Boys hybrids of a filled s–p shell: the assumption of one common dipole element

1. On the statement.

Let one s orbital and m p orbitals (m = 1, 2 or 3) share a centre, and let each p orbital be linked to s by the same matrix element d of the position along its own axis. Boys localisation then turns them into m + 1 hybrids of s weight 1/(m + 1), whose overall orientation is free. The assumption examined here is that d is the same for all the p orbitals. For the 3s3p shell of Cl⁻ in NaCl the symmetry of the site enforces it, and a stress along one cube axis removes it. The other premises are kept throughout: the orbitals are real, orthonormal and doubly occupied, and they are mixed among themselves by a real orthogonal matrix, with no admixture from the core or from other ions.

2. On "localisation".

Put the origin at the nucleus and use Cartesian coordinates x₁, x₂, x₃. The mixed orbitals are

hᵢ = cᵢ s + Σₖ bᵢₖ pₖ,  i = 1, …, m + 1,  k = 1, …, m.

The sign of hᵢ is chosen so that cᵢ ≥ 0, and wᵢ = cᵢ² is its s weight. The rows and columns of an orthogonal matrix are unit vectors, so

Σₖ bᵢₖ² = 1 − wᵢ,  Σᵢ wᵢ = 1,  Σᵢ bᵢₖ² = 1.  (1)

The Boys criterion minimises the total spread Σᵢ (⟨hᵢ|r²|hᵢ⟩ − Rᵢ²), where the centroid Rᵢ is the vector with components ⟨hᵢ|xₖ|hᵢ⟩. The sum of the first terms is a trace, which the mixing leaves unchanged. The task is therefore to maximise

B = Σᵢ Rᵢ².

The mixing also leaves the closed-shell determinant unchanged, so a preference of B for some orientation carries no energy.

3. On "one centre".

What the derivation takes from this phrase is parity. Let s be even under each of the three reflections xₖ → −xₖ, and let pₖ be odd under its own reflection and even under the other two. The product of the reflections is the inversion, which makes the position matrix elements between s and s, and between any two p orbitals, vanish. The single reflections remove ⟨s|xₖ|pₗ⟩ for l ≠ k. What remains is dₖ = ⟨s|xₖ|pₖ⟩, taken to be nonzero and made positive by the choice of sign of pₖ. Component k of the centroid Rᵢ is then 2cᵢbᵢₖdₖ, and

Rᵢ² = 4wᵢ Σₖ dₖ² bᵢₖ².  (2)

4. On the step where the assumption enters.

If all dₖ equal d, the factor d² comes out of the sum in (2), and the first of relations (1) gives

Rᵢ² = 4wᵢ(1 − wᵢ)d².  (3)

The direction of the p part has dropped out at this step. With Σᵢ wᵢ = 1, the concavity of w(1 − w) takes the explicit form

B = 4d² [m/(m + 1) − Σᵢ (wᵢ − 1/(m + 1))²].  (4)

Equal weights can be reached, because any unit column can be completed to an orthogonal matrix. Hence the maximum is B = 4md²/(m + 1), at wᵢ = 1/(m + 1).

Write the p coefficients of hᵢ as √(1 − wᵢ) times a unit vector nᵢ. Orthogonality of two hybrids of equal weight gives nᵢ·nⱼ = −1/m, which describes the digonal, trigonal and tetrahedral sets. For m = 3 the angle is 109.47°, each |Rᵢ| is (√3/2)d, and B = 3d². A common rotation of the nᵢ changes no weight, so the orientation is free. From here on m = 3.

5. On whether the ion has to be spherical.

In the rock-salt structure the Cl site has three mirror planes normal to the cube axes and a threefold axis along [111]. Take the four orbitals to transform under the site symmetry like 1, x₁, x₂ and x₃. The threefold rotation permutes the coordinates and the p orbitals in the same way, so d₁ = d₂ = d₃. Equation (4) thus survives a cubic crystal field of any strength: a tetrahedron pointing at cube corners has the same B as one with a hybrid aimed at a Na⁺ neighbour.

A uniform stress along [001], the x₃ axis, keeps the mirror planes and the fourfold axis along x₃ but removes the threefold axes. Then d₁ = d₂ = d⊥ and d₃ = d∥, and the departure from the assumption is measured by

γ = d∥²/d⊥² − 1.

6. On inserting the old hybrids into the new problem.

With all wᵢ = 1/4, equation (2) and the column sums in (1) give

B = d₁² + d₂² + d₃² = d⊥²(3 + γ)  (5)

for every orientation. The term of first order in γ therefore selects no orientation, and the weights have to be allowed to change.

Write uᵢ = bᵢ₃. Equation (2) becomes Rᵢ² = 4d⊥² wᵢ(1 − wᵢ + γuᵢ²), which replaces (3). Set wᵢ = 1/4 + δᵢ and uᵢ² = 1/4 + qᵢ, where by (1) the δᵢ and the qᵢ each sum to zero. Summing over i gives

B/d⊥² = 3 + γ − 4Σᵢ δᵢ² + 4γ Σᵢ δᵢqᵢ,

and completing the square gives

B/d⊥² = 3 + γ + γ² Σᵢ qᵢ² − 4Σᵢ (δᵢ − γqᵢ/2)².  (6)

Nothing has been expanded so far. The variables are the two unit columns c and u, tied together by the condition Σᵢ cᵢuᵢ = 0.

7. On the first correction to the weights.

The maximum cannot lie below the value (5), so at the maximum the last term of (6) cannot outweigh γ² Σᵢ qᵢ². Since the qᵢ are bounded, the δᵢ are at most of order γ. Each cᵢ is then 1/2 up to terms of order γ, and u lies within order γ of a unit column whose entries sum to zero. Such columns are those of the regular tetrahedra,

uᵢ = (√3/2) nᵢ·e,

where e is the unit vector along the stress. Using this form for the qᵢ changes the maximum of (6) at order γ³. To leading order the δᵢ are thus free to cancel the last square, which gives

wᵢ = 1/4 + γqᵢ/2 = 1/4 + (γ/8)[3(nᵢ·e)² − 1] + O(γ²).  (7)

For γ > 0 the s weight moves to the hybrids that lie closest to the stress axis, and for γ < 0 it moves away from them.

8. On "free orientation".

The term γ² Σᵢ qᵢ² is left over in (6), and it depends on the orientation. Use the three twofold axes of the tetrahedron as a frame, in which the nᵢ are (1, 1, 1), (1, −1, −1), (−1, 1, −1) and (−1, −1, 1), each divided by √3, and e has components e₁, e₂, e₃. Then u₁ = (e₁ + e₂ + e₃)/2 and q₁ = (e₁e₂ + e₂e₃ + e₃e₁)/2. The other three qᵢ follow by reversing two signs among the components of e. The cross terms cancel in the sum of squares, leaving

Q = Σᵢ qᵢ² = e₁²e₂² + e₂²e₃² + e₃²e₁² = 1/3 − (1/2) Σₖ (eₖ² − 1/3)².

With the weights adjusted according to (7),

B = d⊥²(3 + γ + γ²Q) + O(γ³).  (8)

Q is 0 when a twofold axis lies along the stress. It reaches its maximum of 1/3 when all eₖ² equal 1/3, that is, when one hybrid lies along the stress. Because γ enters this term squared, tension and compression select the same orientation.

The factor Q, which to leading order is the gain in B in units of d⊥²γ², is plotted against the angle β between e and a twofold axis, with e₃ = cos β. In the plane e₁ = e₂ it rises from 0 to 1/3 at β = 54.7°, where e meets a hybrid, and then falls to 1/4. In the plane e₂ = 0, which contains no hybrid, it reaches only 1/4 and returns to 0 at the next twofold axis.

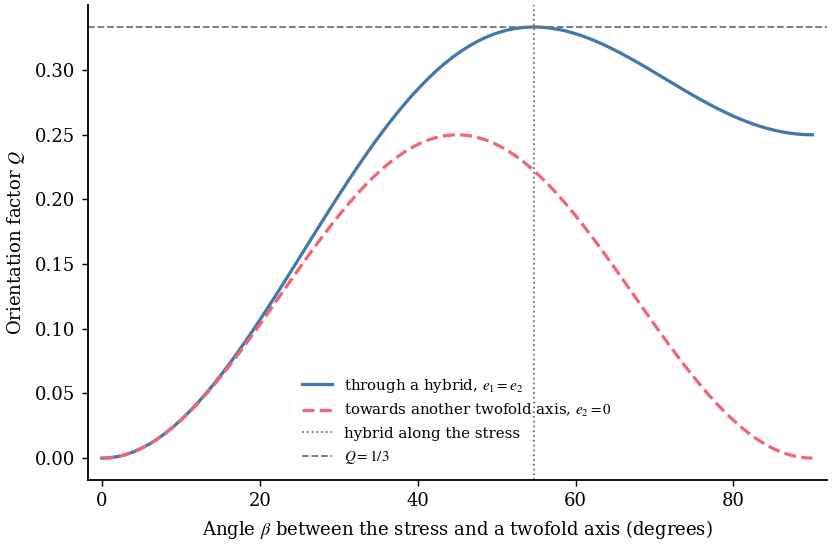

The axial hybrid may point either way along the axis. The tetrahedron may also be turned about that axis through any angle, since (6) does not contain the coefficients of p₁ and p₂. Of the three free angles of rotation, one survives.

9. On the shape of the selected set.

Q falls quadratically away from each of its maxima, and (6) falls quadratically in the δᵢ. For small enough |γ|, each maximum therefore continues into a single nearby maximum in the variables c and u. Relabelling the three off-axis hybrids leaves B unchanged, so at that single maximum they share one value of cᵢ and one of uᵢ. Orthonormality then fixes the set in terms of the weight w of the axial hybrid:

h₁ = √w s + √(1 − w) p₃,

hⱼ = √((1 − w)/3) s + √(2/3) (p₁ cos φⱼ + p₂ sin φⱼ) − √(w/3) p₃,

with j = 2, 3, 4 and azimuths φⱼ spaced by 2π/3. The centroid R₁ lies on the axis at height 2√(w(1 − w)) d∥. The other three lie at −1/3 of that height, at a distance (2/3)√(2(1 − w)) d⊥ from the axis. Hence

B = (16/3) d∥² w(1 − w) + (8/3) d⊥² (1 − w).

For γ > −1/2 the derivative with respect to w vanishes at a positive weight, and the maximum within this family is

w = 1/4 + γ/[4(1 + γ)],  B = d⊥²(3 + γ) + ΔB,  ΔB = d⊥²γ²/[3(1 + γ)].  (9)

To leading order these reproduce (7) and (8) with n₁ = e and Q = 1/3. The axial hybrid gains the s weight γ/4, and each of the others loses γ/12. The lengths of the centroid vectors and the angle θ between R₁ and R₂ follow by substitution:

R₁² = d⊥² (1 + 2γ)(3 + 2γ)/[4(1 + γ)],

R₂² = d⊥² (3 + 2γ)(9 + 2γ)/[36(1 + γ)],

cos θ = −√((1 + 2γ)/(9 + 2γ)).  (10)

To first order, |R₁| = (√3/2)d⊥(1 + 5γ/6) and |R₂| = (√3/2)d⊥(1 − γ/18), while θ exceeds the tetrahedral angle by (2√2/9)γ radians.

10. On a model for d and γ in NaCl.

Give the 3s and 3p orbitals of the unstressed ion one radial function, proportional to r² exp(−ζr), with an assumed exponent ζ = 4 Å⁻¹. The mean radius is 7/(2ζ), and the angular integral between s and p contributes 1/√3, so

d = 7/(2√3 ζ) = 0.505 Å.

The centroids of this model lie 0.438 Å from the nucleus. With the lattice constant a = 5.64 Å (compiled value, Wikipedia, 300 K), that is 0.155 of the distance a/2 to a Na⁺ neighbour.

Apply a compressive stress P along [001], assume linear elasticity, and count extension as positive strain. The strains along and across the axis obey

C₁₁ε∥ + 2C₁₂ε⊥ = −P,  C₁₂ε∥ + (C₁₁ + C₁₂)ε⊥ = 0.

With D = (C₁₁ − C₁₂)(C₁₁ + 2C₁₂), the solution is ε∥ = −P(C₁₁ + C₁₂)/D and ε⊥ = PC₁₂/D.

Let each orbital be stretched along axis k by the factor λₖ = 1 + ηεₖ, where εₖ is the strain along that axis:

ψ(x₁, x₂, x₃) → ψ(x₁/λ₁, x₂/λ₂, x₃/λ₃)/√(λ₁λ₂λ₃).

The response parameter is assumed to be η = 1, which makes the orbitals follow the lattice. A change of integration variables shows that the stretched orbitals stay orthonormal and that dₖ = λₖd. Therefore

γ = [(1 + ηε∥)/(1 + ηε⊥)]² − 1 ≈ −2ηP/(C₁₁ − C₁₂),  (11)

where the last form holds to first order in P.

11. On the size of the correction.

Take P = 10 MPa, with C₁₁ = 49.5 GPa and C₁₂ = 13.11 GPa (compiled values, Wang et al. 2016, 300 K). The strains are ε∥ = −2.27 × 10⁻⁴ and ε⊥ = 4.76 × 10⁻⁵, and the first form of (11) gives γ = −5.49 × 10⁻⁴. Equations (9) and (10) then give the following values, which belong to the model ion because they rest on the assumed ζ and η.

Change in the s weight of the axial hybrid: −1.37 × 10⁻⁴

Change in the s weight of each other hybrid: 4.58 × 10⁻⁵

Change in the angle θ: −0.00990°

Difference |R₁| − |R₂|: −2.14 × 10⁻⁴ Å

Gain ΔB over any set of equal weights: 2.57 × 10⁻⁸ Å²

The weights and the angle do not depend on ζ. To first order the axial weight changes by −ηP/[2(C₁₁ − C₁₂)], and this estimate differs from the listed value by 0.036 per cent of that value. Under compression the axial hybrid thus has less s character and a shorter centroid vector than its three partners.

To leading order the changes of weight, angle and length are proportional to ηP, and the gain ΔB to (ηP)². Here ΔB is the fraction 3.36 × 10⁻⁸ of the unstressed value 3d², so B has to be resolved more finely than this fraction before it distinguishes the selected set from an arbitrarily oriented sp³ set.

The condition Q = 1/3, by contrast, does not contain the size of γ. However small the stress, a tetrahedron that starts with a twofold axis along [001] has to turn through arccos(1/√3) = 54.7° to reach the maximum, where one hybrid points at a Na⁺ neighbour on the stress axis. As P tends to zero, the weights return to 1/4 and the centroid distances to (√3/2)d, while this alignment remains.